\section{Speed and metal content of a ramified deposit}

A metal deposit grows from a planar cathode into an unstirred solution of its own salt. Its branches fill a region behind a moving front. Two ion balances and a bound on the salt missing ahead of the front fix both the long-time mean speed of the front and the amount of metal behind it.

\subsection*{Premises and conventions}

The front is the plane $x=X(t)$ through the branch tips, with $X(0)=0$ at the cathode and the anode at large positive $x$. The electric field points towards $-x$; its magnitude is $e(x,t)$, and $E$ is its value in the bulk. Cations have charge number $z_c$, anions have charge number $-z_a$, with $z_c,z_a>0$. The mobilities $u_c,u_a>0$ are drift speeds per unit field, and concentrations are in moles per volume. The premises are as follows.

\begin{enumerate}
\item The salt is fully dissociated and dilute, with constant mobilities and diffusion coefficients $D_c,D_a$. There is no convection.
\item Ahead of the front the solution is electroneutral and varies with $x$ and $t$ alone. With cation concentration $c$, the anion concentration is $c_a=(z_c/z_a)c$.
\item The solution starts uniform at $c=c_0$ and extends far beyond the front. The current density is constant, so $E$ is constant too.
\item Anions do not react and do not cross the front. The solution behind the front is free of salt.
\item Cations leave the solution as deposited metal alone, and all of this metal lies behind the front.
\item The front does not retreat: its speed $v=dX/dt$ is bounded, piecewise continuous and $v\ge 0$. At the front $0\le c\le c_0$.
\end{enumerate}

Neither a steady speed nor a particular value of $v$ is assumed.

\subsection*{Diffusion of the salt}

The molar fluxes in the $+x$ direction are
\begin{equation}
N_c=-D_c\frac{\partial c}{\partial x}-u_c c e,\qquad
N_a=\frac{z_c}{z_a}\left(-D_a\frac{\partial c}{\partial x}+u_a c e\right).
\label{eq:flux}
\end{equation}
Conservation of each ion gives
\begin{equation}
\frac{\partial c}{\partial t}=D_c\frac{\partial^2 c}{\partial x^2}+u_c\frac{\partial (ce)}{\partial x},\qquad
\frac{\partial c}{\partial t}=D_a\frac{\partial^2 c}{\partial x^2}-u_a\frac{\partial (ce)}{\partial x}.
\end{equation}
Multiplying the first equation by $u_a$, the second by $u_c$, and adding them removes the field:
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad
D=\frac{u_aD_c+u_cD_a}{u_a+u_c}.
\label{eq:diff}
\end{equation}
The Einstein relation $D_i=u_iRT/(z_iF)$ turns the coefficient into
\begin{equation}
D=\frac{RT}{F}\,\frac{u_au_c}{u_a+u_c}\left(\frac1{z_c}+\frac1{z_a}\right).
\label{eq:einstein}
\end{equation}

\subsection*{Anion balance}

The salt missing ahead of the front is measured by the length
\begin{equation}
W(t)=\int_{X(t)}^{\infty}\left(1-\frac{c}{c_0}\right)dx .
\end{equation}
Consider the anions between the front and a fixed plane $x=L$ in the bulk. None cross the front, and they leave through $L$ at the rate $u_aE\,z_cc_0/z_a$ per area. Division by $z_cc_0/z_a$ gives
\begin{equation}
\frac{d}{dt}\int_X^L\frac{c}{c_0}\,dx=-u_aE .
\label{eq:anion}
\end{equation}
Since $W=(L-X)-\int_X^L(c/c_0)\,dx$ in the limit of large $L$,
\begin{equation}
\frac{dW}{dt}=u_aE-v .
\label{eq:lag}
\end{equation}
With $X(0)=W(0)=0$, integration up to time $\tau$ gives
\begin{equation}
X(\tau)=u_aE\,\tau-W(\tau).
\label{eq:position}
\end{equation}
Thus $W$ is the distance by which the front lags behind an anion that started at the cathode and drifted in the bulk field.

\subsection*{The lag grows more slowly than the path}

Let $s=x-X(t)$ and $\delta=c_0-c$. Equation (\ref{eq:diff}) becomes
\begin{equation}
\frac{\partial\delta}{\partial t}=D\frac{\partial^2\delta}{\partial s^2}+v\frac{\partial\delta}{\partial s},\qquad s>0,
\end{equation}
with $\delta=0$ at the start and $0\le\delta\le c_0$ at $s=0$. The maximum principle gives $\delta\ge0$ everywhere ahead of the front, hence $W\ge0$.

For an upper bound, compare $\delta$ with
\begin{equation}
\varphi(s,t)=c_0\,\mathrm{erfc}\!\left(\frac{s}{2\sqrt{Dt}}\right).
\end{equation}
This function solves the diffusion equation without the term in $v$, so
\begin{equation}
\frac{\partial\varphi}{\partial t}-D\frac{\partial^2\varphi}{\partial s^2}-v\frac{\partial\varphi}{\partial s}
=\frac{v\,c_0}{\sqrt{\pi Dt}}\,e^{-s^2/(4Dt)}\ge0 .
\end{equation}
The difference $\varphi-\delta$ therefore has a non-negative source. It is non-negative at $s=0$, where $\varphi=c_0$, and it vanishes at the start for $s>0$ and at large $s$. By the maximum principle $\delta\le\varphi$ for all later times. Integrating over $s$ and dividing by $c_0$,
\begin{equation}
0\le W(\tau)\le\int_0^\infty\mathrm{erfc}\!\left(\frac{s}{2\sqrt{D\tau}}\right)ds
=2\sqrt{\frac{D\tau}{\pi}} .
\label{eq:bound}
\end{equation}

The lag grows at most as $\sqrt\tau$, whereas the anion path $u_aE\tau$ grows as $\tau$. Dividing (\ref{eq:position}) by $\tau$ gives the mean speed $\bar v=X(\tau)/\tau$:
\begin{equation}
1-\beta\le\frac{\bar v}{u_aE}\le1,\qquad
\beta=\frac{2}{u_aE}\sqrt{\frac{D}{\pi\tau}},\qquad
\lim_{\tau\to\infty}\bar v=u_aE .
\label{eq:speed}
\end{equation}
Averaged over a long time, the front advances at the drift speed of the anions in the bulk field.

\subsection*{Metal content of the swept volume}

Let $M(t)$ be the moles of deposited metal per area of the cathode. Cations enter through the plane $L$ at the rate $u_cEc_0$ per area. What enters and does not stay in solution is deposited. With (\ref{eq:anion}),
\begin{equation}
\frac{dM}{dt}=u_cEc_0-\frac{d}{dt}\int_X^Lc\,dx=(u_c+u_a)E\,c_0 .
\label{eq:metal}
\end{equation}
The anion transport number is $t_a=u_a/(u_a+u_c)$. The metal content averaged over the swept volume is $\bar n=M(\tau)/X(\tau)$, so
\begin{equation}
\bar n=\frac{(u_c+u_a)E\,c_0\,\tau}{u_aE\,\tau-W(\tau)}
=\frac{c_0}{t_a}\,\frac{1}{1-W(\tau)/(u_aE\tau)} .
\end{equation}
For $\beta<1$ the bound (\ref{eq:bound}) yields
\begin{equation}
\frac{c_0}{t_a}\le\bar n\le\frac{c_0}{t_a}\,\frac1{1-\beta},\qquad
\lim_{\tau\to\infty}\bar n=\frac{c_0}{t_a}.
\label{eq:content}
\end{equation}
These two limits are the Chazalviel law. The limiting content is the sum of $c_0$, the metal that the swept solution held, and $c_0u_c/u_a$, the metal brought in by migration from the bulk. It does not depend on the field.

The bulk current density has magnitude $J=z_cF(u_c+u_a)c_0E$, because $z_ac_a=z_cc_0$ there. The limiting mean speed is therefore also
\begin{equation}
u_aE=\frac{t_aJ}{z_cFc_0}.
\end{equation}

\subsection*{The steady front}

If the profile is steady in $s$, then $W$ is constant and (\ref{eq:lag}) gives $v=u_aE$ at every instant. The equation $D\delta''+v\delta'=0$, with concentration $c_s$ at the tips and $0<c_s<c_0$, has the decaying solution
\begin{equation}
c(s)=c_0-(c_0-c_s)\,e^{-vs/D}.
\label{eq:steady}
\end{equation}
The anion flux relative to the front vanishes throughout, $N_a=vc_a$, and (\ref{eq:flux}) then determines the field:
\begin{equation}
e(s)=E+\frac{D_a}{u_a}\,\frac{1}{c}\frac{dc}{ds}.
\end{equation}
Inserting this field into the cation flux gives $N_c-vc=-(u_c+u_a)Ec_0$ at every $s$, in agreement with (\ref{eq:metal}). The depleted layer has the decay length $D/v$.

\subsection*{Illustration: copper trees from copper acetate}

Take a model copper(II) acetate solution, fully dissociated into Cu$^{2+}$ and acetate ions, so that $z_c=2$ and $z_a=1$. The assumed mobilities are $u_c=$ 0.05 mm$^2$/(V\,s) and $u_a=$ 0.04 mm$^2$/(V\,s). The conditions are $c_0=$ 50 mol/m$^3$, $E=$ 5 V/cm, a temperature of 298 K and a growth time of 1800 s. The results belong to this model.

The limiting mean speed of the front is
$u_aE=$ 20 $\mu$m/s, at a current density of 43.4 mA/cm$^2$. The transport number is $t_a=$ 0.444, and the limiting metal content is
$c_0/t_a=$ 112 mol/m$^3$. With a copper atomic mass of 63.546 amu this is 7.15 mg of copper per cm$^3$ of swept volume.

Equation (\ref{eq:einstein}) gives $D=$ 856 $\mu$m$^2$/s, and a steady front carries a depleted layer of decay length 42.8 $\mu$m. For any growth history allowed by the premises, (\ref{eq:speed}) gives $\beta=$ 0.0389. After the stated time the front lies between 34.6 mm and 36 mm from the cathode, and the mean metal content lies between 112 mol/m$^3$ and 117 mol/m$^3$.

How long must the deposit grow before its mean speed and metal content are pinned to their limits? The figure shows the bounds (\ref{eq:speed}) and (\ref{eq:content}), each divided by its long-time limit, against the growth time $\tau$ for the assumed mobilities at $E=$ 5 V/cm and 298 K; the line at 1 is the other bound for both quantities. Both allowed ranges narrow towards this line as $\tau$ grows, and at short times the metal content is the less tightly bounded of the two.

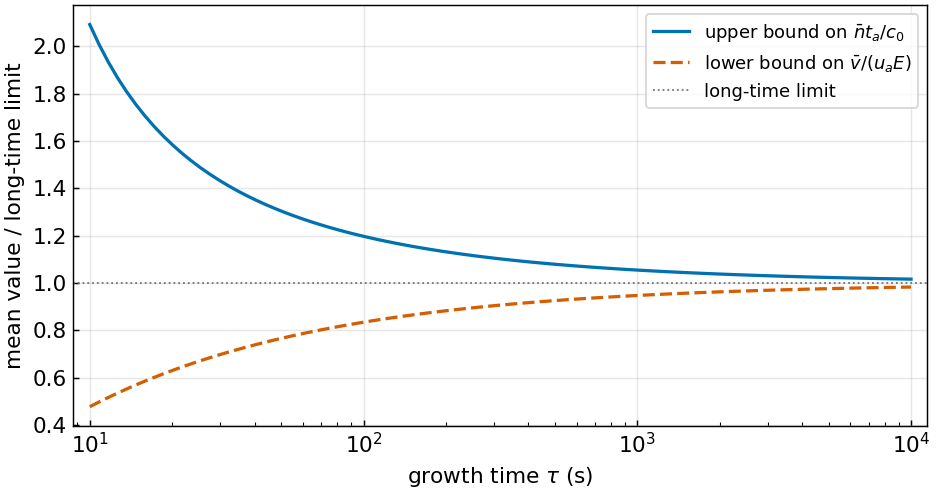

